\section*{Ideal mixing in the appearance test for a Ti(N,C) deposit}

An equilibrated gas has element potentials $\lambda_j$, the chemical potentials of its elements. Let end member $k$ of a solid solution contain $a_{kj}$ atoms of element $j$ per formula unit and have the molar Gibbs energy $g_k$ when pure, on the same energy scale as $\lambda_j$. If the end members mix ideally, the solution becomes stable against the gas when
\begin{equation}
W=\sum_k w_k>1,\qquad w_k=\exp\frac{\sum_j a_{kj}\lambda_j-g_k}{RT}.
\end{equation}
At the onset $W=1$, and each $w_k$ is the mole fraction of its end member in the first deposit. The assumption examined here is ideal mixing.

\subsection*{Where it enters}

Take stoichiometric TiN and TiC as end members, with N and C sharing one sublattice, and let $x$ be the mole fraction of TiC. Add to the ideal Gibbs energy of mixing the regular-solution term $\Omega x(1-x)$ per mole of formula units, and set $\omega=\Omega/RT$. Forming a trace of solid from the gas changes the Gibbs energy per mole of solid by
\begin{equation}
\frac{\Delta G}{RT}=x\ln\frac{x}{w_{\mathrm{TiC}}}+(1-x)\ln\frac{1-x}{w_{\mathrm{TiN}}}+\omega x(1-x).
\end{equation}
With $x_0=w_{\mathrm{TiC}}/W$ this becomes $\Delta G/RT=-\ln W+f(x)$, where
\begin{equation}
f(x)=x\ln\frac{x}{x_0}+(1-x)\ln\frac{1-x}{1-x_0}+\omega x(1-x).
\end{equation}
The solid appears when the minimum of $\Delta G$ over $x$ reaches zero, so the onset value is $W^*=\exp(\min f)$. Ideal mixing means $\omega=0$. The minimum of $f$ is then zero, at $x=x_0$, which gives $W^*=1$.

\subsection*{The first correction}

Since $f''=1/[x(1-x)]-2\omega\ge 4-2\omega$, the minimum is unique for $\omega<2$. It satisfies
\begin{equation}
\ln\frac{x(1-x_0)}{x_0(1-x)}+\omega(1-2x)=0.
\end{equation}
Expanding about $x_0$ gives the composition of the first deposit,
\begin{equation}
x^*=x_0-\omega x_0(1-x_0)(1-2x_0)+O(\omega^2).
\end{equation}
The ideal part of $f$ is stationary at $x_0$, so this shift changes $\min f$ in second order. The first-order change is the mixing term at $x_0$:
\begin{equation}
\ln W^*=\omega x_0(1-x_0)+O(\omega^2).
\end{equation}

\subsection*{Size in the TiCl$_4$--CH$_4$--N$_2$--H$_2$ gas}

Treat the gas as ideal and $g_k$ as independent of pressure. With HCl among the gas species,
\begin{equation}
\lambda_{\mathrm{Ti}}=\mu_{\mathrm{TiCl_4}}-4\mu_{\mathrm{HCl}}+2\mu_{\mathrm{H_2}}.
\end{equation}
Hold the equilibrium partial pressures of HCl, H$_2$, N$_2$ and CH$_4$ fixed. Each end member contains one Ti, so both $w_k$ are proportional to $p_{\mathrm{TiCl_4}}$. Thus $x_0$ stays fixed, and the threshold pressure of TiCl$_4$ is $W^*$ times its ideal value.

For a model deposit at 1300 K, assume $\Omega=4$ kJ/mol and gas potentials that give $x_0=0.3$. Then $\omega=0.370$, and the results are:

\begin{center}
\begin{tabular}{lccc}
 & ideal & first order & full minimum\\
$\ln W^*$ & 0 & 0.0777 & 0.0751\\
$x^*$ & 0.3 & 0.269 & 0.265
\end{tabular}
\end{center}

The full minimum raises the threshold pressure of TiCl$_4$ by 7.8\%. For $1<W<W^*$ the ideal test therefore predicts a deposit that this model does not form. The first deposit also contains less TiC than the ideal result states. Both sizes follow from the assumed $\Omega$ and $x_0$.

The first-order estimate of $\ln W^*$ is compared with the full minimum as $\Omega$ varies, at fixed $T=1300$ K and $x_0=0.3$. The two nearly coincide at the assumed $\Omega=4$ kJ/mol. At larger $\Omega$ the first-order line rises increasingly above the full result and so overestimates the threshold.

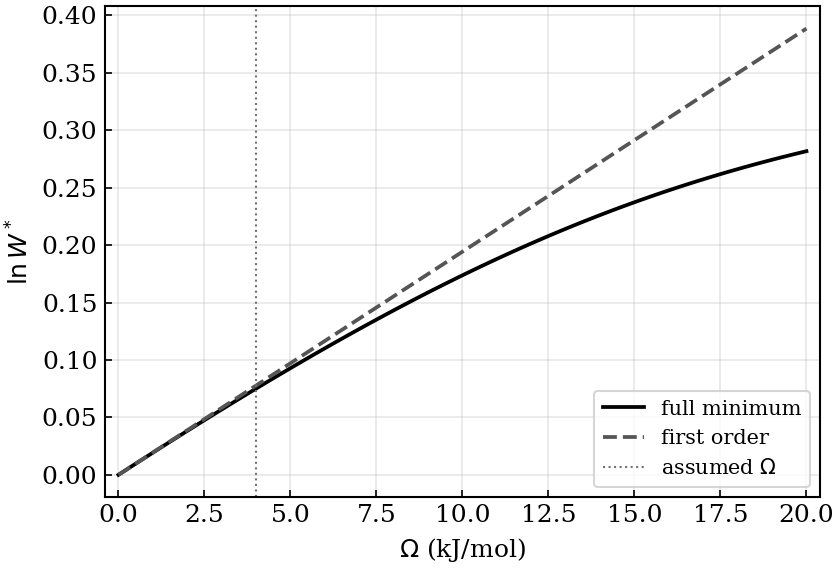

